**Apparent fluence exponent of hot-electron desorption: NO on Pd(111)**

A femtosecond pulse heats the electrons of a metal, the electrons heat an adsorbed molecule, and the molecule desorbs over a barrier. On a plot of ln(rate) against ln(fluence), the local slope is the apparent fluence exponent. The derivation below shows that the peak rate per adsorbed molecule has the slope E/(2 kB Tm), where E is the desorption barrier, kB is Boltzmann's constant and Tm is the peak temperature of the adsorbate.

**1. Premises and conventions**

F is the absorbed fluence, the pulse energy absorbed per unit area. If the absorbed fraction is constant, the incident fluence is proportional to F and gives the same logarithmic slopes. All temperatures are absolute, and ln is the natural logarithm.

(P1) The peak electron temperature is Tp = a √F, with a independent of F.

(P2) The peak adsorbate temperature is Tm = b Tp, with b independent of F.

(P3) At adsorbate temperature T, the desorption rate per adsorbed molecule is k(T) = ν exp[−E/(kB T)]. The prefactor ν and the barrier E > 0 are independent of T and F.

The apparent exponent of the peak rate km is defined as

n = d ln km / d ln F = (F/km) dkm/dF.

If n were constant, integration would give km ∝ F^n. When n varies with F, it is the exponent of the power law that touches the rate curve at the chosen fluence.

**2. Where the square root comes from**

Let the electrons have the heat capacity γT per unit volume, with γ constant. Let the pulse energy be spread evenly over a fixed depth δ, and let it all reside in the electrons when they reach their peak temperature. Heating from the initial temperature Ti to Tp then requires

F/δ = ∫ γT dT (from Ti to Tp) = γ(Tp² − Ti²)/2.

Solving for the peak temperature gives

Tp = √(Ti² + 2F/(γδ)).

Setting Ti to zero gives P1, with a = √(2/(γδ)).

The effect of keeping Ti follows from the logarithmic derivative. Since d(Tp²)/dF = 2/(γδ),

d ln Tp / d ln F = F/(γδ Tp²) = (1/2)(1 − Ti²/Tp²).

The last step uses 2F/(γδ) = Tp² − Ti². A nonzero initial temperature therefore multiplies the ideal value 1/2 by 1 − Ti²/Tp².

**3. The exponent of the peak rate**

First, locate the peak of the rate. From P3,

dk/dT = k E/(kB T²) > 0.

The rate rises with temperature, so its maximum during the pulse occurs at the maximum adsorbate temperature:

km = ν exp[−E/(kB Tm)].

Next, combine P1 and P2:

Tm = ab √F, so ln Tm = ln(ab) + (1/2) ln F, and d ln Tm / d ln F = 1/2.

Now take the logarithm of the peak rate:

ln km = ln ν − E/(kB Tm).

Its derivative with respect to ln Tm is

d ln km / d ln Tm = Tm · E/(kB Tm²) = E/(kB Tm).

The chain rule multiplies the two slopes:

**n = [E/(kB Tm)] · (1/2) = E/(2 kB Tm).**

It is convenient to write x = E/(kB Tm), so that n = x/2. The exponent is a ratio of energies and varies continuously with Tm. It does not count photons: the absorbed energy enters Section 2 linearly, and the nonlinearity comes from the Arrhenius factor together with the square-root dependence of Tm on F.

If the initial temperature is kept as in Section 2, while P2 and P3 still hold, the same chain rule gives

n = [E/(2 kB Tm)] (1 − Ti²/Tp²).

**4. Reading a slope over a finite fluence range**

Return to P1. Since x ∝ F^(−1/2), the exponent also varies as F^(−1/2), and

dn / d ln F = −n/2.

This is negative, so the curve of ln km against ln F bends downward. Its tangent lies above it on both sides of the point of contact. A power law fixed at one fluence therefore overestimates the peak rate at both higher and lower fluence.

Suppose a slope is taken between two fluences F/r and Fr, with r > 1. Their geometric mean is F. Let x and n refer to this central fluence. The two logarithmic rates are

ln km(Fr) = ln ν − x r^(−1/2),

ln km(F/r) = ln ν − x r^(1/2).

Their difference is x(r^(1/2) − r^(−1/2)) = 2x sinh[(ln r)/2]. The separation in ln F is 2 ln r. The two-point slope is therefore

n₂ = x sinh[(ln r)/2] / ln r = n · sinh(w)/w, with w = (ln r)/2.

Because sinh(w) > w for w > 0, the two-point slope exceeds the local exponent at the geometric mean. Dividing n₂ by sinh(w)/w recovers n.

A slope also leaves one ambiguity. The peak rate can be written as

km = ν exp[−E/(kB ab √F)].

Multiplying E and ab by the same factor leaves km unchanged at every fluence. The fluence dependence of the peak rate thus fixes E/(ab), and an independent value of Tm is needed to obtain E = 2n kB Tm.

**5. From peak rate to desorbed fraction**

The desorbed fraction depends on the whole temperature pulse. Take the model pulse

T(t) = Tm / [1 + (t/τ)²],

with τ independent of F. It reaches Tm at t = 0 and Tm/2 at t = ±τ. With s = t/τ, the time integral of the rate per adsorbed molecule is

Y = ντ ∫ exp[−x(1 + s²)] ds (from −∞ to ∞) = ντ √(π/x) exp(−x).

The last step is the Gaussian integral. Taking the logarithm,

ln Y = ln(ντ√π) − (1/2) ln x − x.

Since dx / d ln F = −x/2,

nY = d ln Y / d ln F = (−1/(2x) − 1)(−x/2) = x/2 + 1/4.

For this pulse, the integrated rate has an exponent larger than that of the peak rate by 1/4. The extra term comes from the factor x^(−1/2), which is proportional to F^(1/4).

Let θ be the coverage, with no readsorption. First-order desorption obeys dθ/dt = −kθ, so the fraction desorbed by one pulse is P = 1 − exp(−Y). Differentiation gives

nP = d ln P / d ln F = nY · Y/(exp(Y) − 1).

For Y > 0, exp(Y) − 1 > Y, so depletion lowers the exponent. In the limit Y → 0, nP approaches nY.

**6. Numerical illustration: a model of NO on Pd(111)**

The central absorbed fluence is 30 J/m². The model assumes a peak electron temperature of 4000 K at this fluence, a temperature ratio b = 0.5, a desorption barrier E = 1.1 eV and a prefactor ν = 10¹³ s⁻¹. The results belong to this model and are not measured properties of NO on Pd(111).

The central peak adsorbate temperature is

Tm = b Tp = 2000 K.

The barrier in thermal units is x = E/(kB Tm) = 6.382, and the apparent exponent of the peak rate is

**n = E/(2 kB Tm) = 3.19.**

Applying Tm ∝ √F at half and twice the central fluence gives:

| F (J/m²) | Tm (K) | E/(kB Tm) | n | km (s⁻¹) |
|---|---|---|---|---|
| 15 | 1414 | 9.03 | 4.51 | 1.20 × 10⁹ |
| 30 | 2000 | 6.38 | 3.19 | 1.69 × 10¹⁰ |
| 60 | 2828 | 4.51 | 2.26 | 1.10 × 10¹¹ |

Doubling the central fluence multiplies the Arrhenius peak rate by 6.48. The power law with n held at its central value predicts a factor of 9.13, an overestimate, as the downward curvature requires. The slope between the outer two rows is 3.256, compared with the local value 3.191 at their geometric mean.

Absorbed fluence F is varied on logarithmic axes to compare the Arrhenius peak rate with the power law fixed at 30 J/m², for E = 1.1 eV, ν = 10¹³ s⁻¹, b = 0.5 and a constant a set by Tp = 4000 K at the central fluence. The two curves touch at the central fluence, and the power law lies above the Arrhenius rate on both sides, with a gap that widens away from the point of contact.

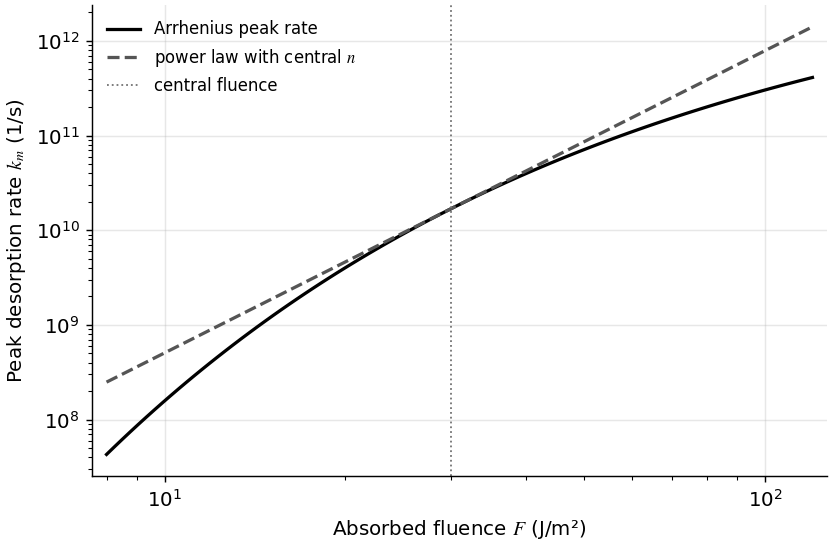

For an initial temperature of 100 K and the same central peak temperatures, the correction factor 1 − Ti²/Tp² is 0.99938. The corrected exponent is 3.189.

Finally, assume the pulse shape of Section 5 with τ = 0.5 ps. Under P1, the integrated rate is Y = 0.00593 and its exponent is nY = 3.441. The desorbed fraction per pulse is P = 0.00591, with exponent nP = 3.431.